## Relative entropy between Gibbs states and the fluctuation metric

### Premises and conventions

Let $A_1,\dots,A_m$ be Hermitian operators on a finite-dimensional Hilbert space. They need not commute, but together with the identity they are linearly independent. For real parameters $\lambda=(\lambda_1,\dots,\lambda_m)$ define

$$
K(\lambda)=\sum_i\lambda_iA_i,\qquad Z(\lambda)=\mathrm{Tr}\,e^{-K},\qquad \rho_\lambda=\frac{e^{-K}}{Z},\qquad a_i(\lambda)=\mathrm{Tr}\,\rho_\lambda A_i .
$$

Logarithms are natural, $k$ is Boltzmann's constant, and $\partial_i=\partial/\partial\lambda_i$. The relative entropy is

$$
D(\lambda\|\lambda')=\mathrm{Tr}\,\rho_\lambda(\ln\rho_\lambda-\ln\rho_{\lambda'}).
$$

It is finite because every $\rho_\lambda$ has strictly positive eigenvalues.

### The relative entropy at finite separation

Since $\ln\rho_\lambda=-K(\lambda)-\ln Z(\lambda)$, the difference of the logarithms is linear in the $A_i$:

$$
\ln\rho_\lambda-\ln\rho_{\lambda'}=\sum_i(\lambda'_i-\lambda_i)A_i+\ln Z(\lambda')-\ln Z(\lambda).
$$

Averaging over $\rho_\lambda$ gives

$$
D(\lambda\|\lambda')=\ln Z(\lambda')-\ln Z(\lambda)+\sum_i(\lambda'_i-\lambda_i)\,a_i(\lambda). \tag{1}
$$

No commutation of the $A_i$ was used.

### First and second derivatives of ln Z

To differentiate the exponential, set $F(s)=e^{sK}\partial_je^{-sK}$. Then $F(0)=0$ and

$$
\frac{dF}{ds}=e^{sK}K\,\partial_je^{-sK}-e^{sK}\,\partial_j\!\left(Ke^{-sK}\right)=-e^{sK}A_je^{-sK}.
$$

Integrating from 0 to 1 and multiplying by $e^{-K}$ from the left yields

$$
\partial_je^{-K}=-\int_0^1du\,e^{-(1-u)K}A_je^{-uK}. \tag{2}
$$

Under the trace the two exponentials combine, so $\partial_jZ=-\mathrm{Tr}\,A_je^{-K}$ and

$$
\partial_j\ln Z=-a_j .
$$

Differentiating $a_i=Z^{-1}\mathrm{Tr}\,A_ie^{-K}$ with (2), and using $\partial_jZ^{-1}=a_j/Z$, gives

$$
\partial_ja_i=-\int_0^1du\,\mathrm{Tr}\!\left(\rho^{1-u}A_j\rho^uA_i\right)+a_ia_j .
$$

With $\Delta A_i=A_i-a_i$, the Hessian of $\ln Z$ is therefore

$$
C_{ij}=\partial_i\partial_j\ln Z=-\partial_ja_i=\int_0^1du\,\mathrm{Tr}\!\left(\rho^{1-u}\Delta A_j\,\rho^u\Delta A_i\right). \tag{3}
$$

This is the Kubo–Mori covariance. If $\Delta A_j$ commutes with $\rho$, the integrand does not depend on $u$, and $C_{ij}$ becomes the ordinary covariance $\mathrm{Tr}\,\rho\,\Delta A_j\Delta A_i$.

The matrix $C$ is positive definite. For a real vector $v\neq0$ put $B=\sum_iv_i\Delta A_i$ and $X_u=\rho^{u/2}B\rho^{(1-u)/2}$. Then

$$
\sum_{ij}v_iC_{ij}v_j=\int_0^1du\,\mathrm{Tr}\,X_u^\dagger X_u\ge0 .
$$

Equality would require $B=0$, because the powers of $\rho$ are invertible. Linear independence of the $A_i$ and the identity excludes this.

### The fluctuation metric

Let $\lambda'=\lambda+\delta\lambda$. Taylor's theorem gives

$$
\ln Z(\lambda')=\ln Z(\lambda)-\sum_ia_i\,\delta\lambda_i+\tfrac12\sum_{ij}\delta\lambda_iC_{ij}\delta\lambda_j+O(|\delta\lambda|^3).
$$

On insertion into (1) the linear terms cancel:

$$
D(\lambda\|\lambda+\delta\lambda)=\tfrac12\sum_{ij}\delta\lambda_i\,C_{ij}\,\delta\lambda_j+O(|\delta\lambda|^3). \tag{4}
$$

Thus $C$ is a Riemannian metric on the family of Gibbs states, with $ds^2=\sum_{ij}C_{ij}\,d\lambda_id\lambda_j$ equal to $2D$ at leading order.

### The Hessian of the maximum entropy

Let $\sigma$ be any density operator with $\mathrm{Tr}\,\sigma A_i=a_i(\lambda)$, and let $S(\sigma)=-k\,\mathrm{Tr}\,\sigma\ln\sigma$. Klein's inequality states that $\mathrm{Tr}\,\sigma(\ln\sigma-\ln\rho_\lambda)\ge0$, with equality if and only if $\sigma=\rho_\lambda$. Written out, it reads

$$
\frac{S(\sigma)}k\le\ln Z(\lambda)+\sum_i\lambda_ia_i .
$$

The right side depends on $\sigma$ through the prescribed means alone. Hence $\rho_\lambda$ maximises the entropy at these means, and

$$
\frac{S_{\max}}k=\ln Z+\sum_i\lambda_ia_i .
$$

The map $\lambda\mapsto a$ has the invertible Jacobian $-C$, so the means serve as local coordinates. Taking the differential and using $\partial_i\ln Z=-a_i$,

$$
d\!\left(\frac{S_{\max}}k\right)=-\sum_ia_i\,d\lambda_i+\sum_i\lambda_i\,da_i+\sum_ia_i\,d\lambda_i=\sum_i\lambda_i\,da_i .
$$

A second derivative gives

$$
\frac{\partial^2(S_{\max}/k)}{\partial a_i\,\partial a_j}=\frac{\partial\lambda_i}{\partial a_j}=-(C^{-1})_{ij}. \tag{5}
$$

The curvature of the entropy in the means is minus the inverse of the metric in the parameters.

### Temperature as the single parameter

Now take one operator, the Hamiltonian $H$, with $\lambda=\beta=1/(kT)$ at fixed volume and particle number. To include oscillators, let $H$ have a discrete spectrum $E_n$, bounded below, with $Z(\beta)$ finite for every $\beta>0$. On a closed interval of positive $\beta$ the terms $|E_n|^pe^{-\beta E_n}$ are dominated by a summable sequence, so $Z$ may be differentiated term by term. Results (1), (3) and (4) then hold with sums over $n$.

With $U=\langle H\rangle$ and $C_V=dU/dT$, the metric component is the energy variance,

$$
C=\langle(H-U)^2\rangle=-\frac{dU}{d\beta}=kT^2C_V .
$$

Since $\delta\beta=-\delta T/(kT^2)$ to first order, (4) becomes

$$
D(T\|T+\delta T)=\frac{C_V}{2k}\left(\frac{\delta T}{T}\right)^2+O(\delta T^3). \tag{6}
$$

The same coefficient limits thermometry. Let one reading of the energy, distributed as $p_n=e^{-\beta E_n}/Z$, be converted into an estimate $\theta(E_n)$. Assume that the estimate has finite variance, that its mean may be differentiated term by term, and that it is locally unbiased: $\langle\theta\rangle=T$ and $d\langle\theta\rangle/dT=1$. Because $dp_n/dT=p_n(E_n-U)/(kT^2)$,

$$
1=\frac{\langle(\theta-T)(E-U)\rangle}{kT^2}.
$$

The Cauchy–Schwarz inequality gives $1\le\mathrm{Var}\,\theta\;kT^2C_V/(kT^2)^2$, hence

$$
\mathrm{Var}\,\theta\ge\frac{kT^2}{C_V}. \tag{7}
$$

The estimate $\theta=T+(E-U)/C_V$, with $U$ and $C_V$ held at their values at the working temperature $T$, is locally unbiased and attains the bound. The single-reading resolution is therefore $\delta T=T\sqrt{k/C_V}$. At this separation the quadratic term in (6) equals $1/2$.

### The Debye crystal

A harmonic crystal of $N$ atoms is modelled by $3N$ oscillators with the continuous mode density $g(\omega)=9N\omega^2/\omega_D^3$ for $0<\omega<\omega_D$, where $\hbar\omega_D=k\Theta$. Relative entropy is additive over independent modes, so the sum over modes becomes an integral over $g$. The zero-point energy $E_0$ contributes $-\beta E_0$ to $\ln Z$ and cancels in (1). With $x=\beta\hbar\omega$ the thermal part is

$$
\ln Z_{\rm th}=-9N\left(\frac T\Theta\right)^3\int_0^{\Theta/T}x^2\ln(1-e^{-x})\,dx .
$$

For $T\ll\Theta$ the upper limit is replaced by infinity. Expanding the logarithm,

$$
-\int_0^\infty x^2\ln(1-e^{-x})\,dx=\sum_{n=1}^\infty\frac1n\,\frac2{n^3}=2\zeta(4)=\frac{\pi^4}{45},
$$

so that

$$
\ln Z_{\rm th}=\Phi(T)=\frac{\pi^4}5N\left(\frac T\Theta\right)^3,\qquad U-E_0=3kT\,\Phi,\qquad C_V=12k\,\Phi .
$$

Let $r=T'/T$. Then $\Phi(T')=r^3\Phi(T)$ and $(\beta'-\beta)(U-E_0)=3(1/r-1)\Phi(T)$. Equation (1) gives

$$
D(T\|T')=\Phi(T)\left(r^3+\frac3r-4\right)=\Phi(T)\,\frac{(r-1)^2(r^2+2r+3)}r . \tag{8}
$$

With $r=1+\varepsilon$ this is $6\Phi\varepsilon^2\left[1-\varepsilon/3+O(\varepsilon^2)\right]$. The leading term reproduces (6), since $C_V/(2k)=6\Phi$.

### Numerical illustration: a silicon particle

Consider a spherical Si particle of diameter 10 nm at 20 K. The compiled Debye temperature is 645 K (Råsander 2015), used here as the cutoff $\Theta$ of the $3N$ modes. The atomic density is an assumed model parameter, 5 × 10²² cm$^{-3}$. The results below belong to this Debye model.

1. The particle contains $N=$ 2.62 × 10⁴ atoms.
2. The heat capacity is $C_V/k=12\Phi=$ 182.
3. The standard deviation of the energy is $kT\sqrt{C_V/k}=$ 23.3 meV.
4. The relative resolution of one energy reading is $\delta T/T=\sqrt{k/C_V}=$ 0.0740, which gives $\delta T=$ 1.48 K.
5. Between $T$ and $T+\delta T$, equation (8) gives $D=$ 0.489, below the quadratic value $1/2$, in accordance with the negative cubic term.

Evaluating the Debye integrals with their finite upper limits $\Theta/T$ and $\Theta/(T+\delta T)$ reproduces the value of $D$ in step 5 to within one part in a million.

The relative entropy rises more steeply towards a colder second state than towards a hotter one, whereas its quadratic approximation is symmetric about $T'=T$. The approximation therefore lies too low on the cold side and too high on the hot side. Both curves are plotted against $T'/T$ for the particle of diameter 10 nm, with $T=$ 20 K and $\Theta=$ 645 K held fixed.

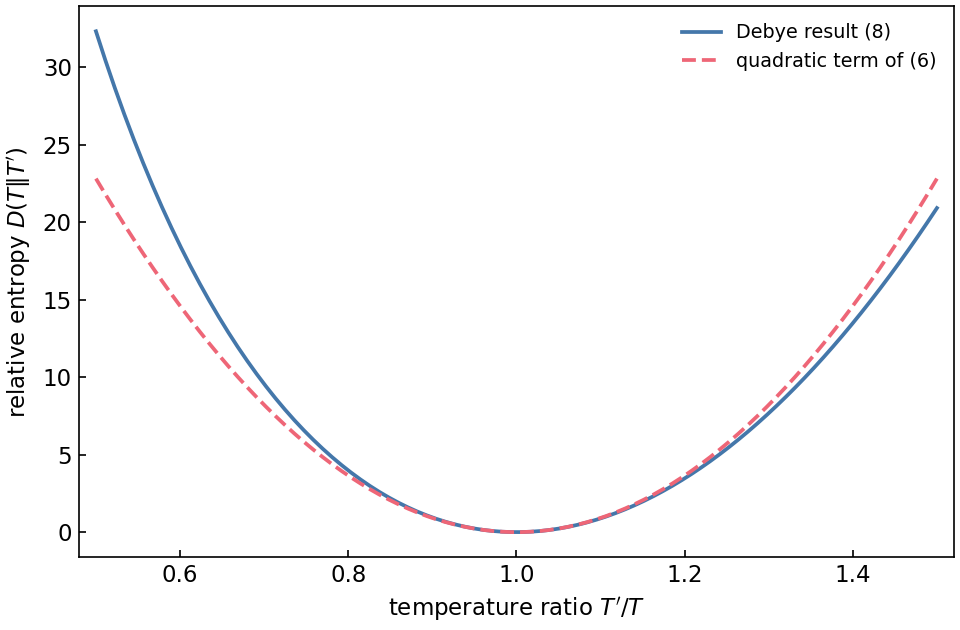

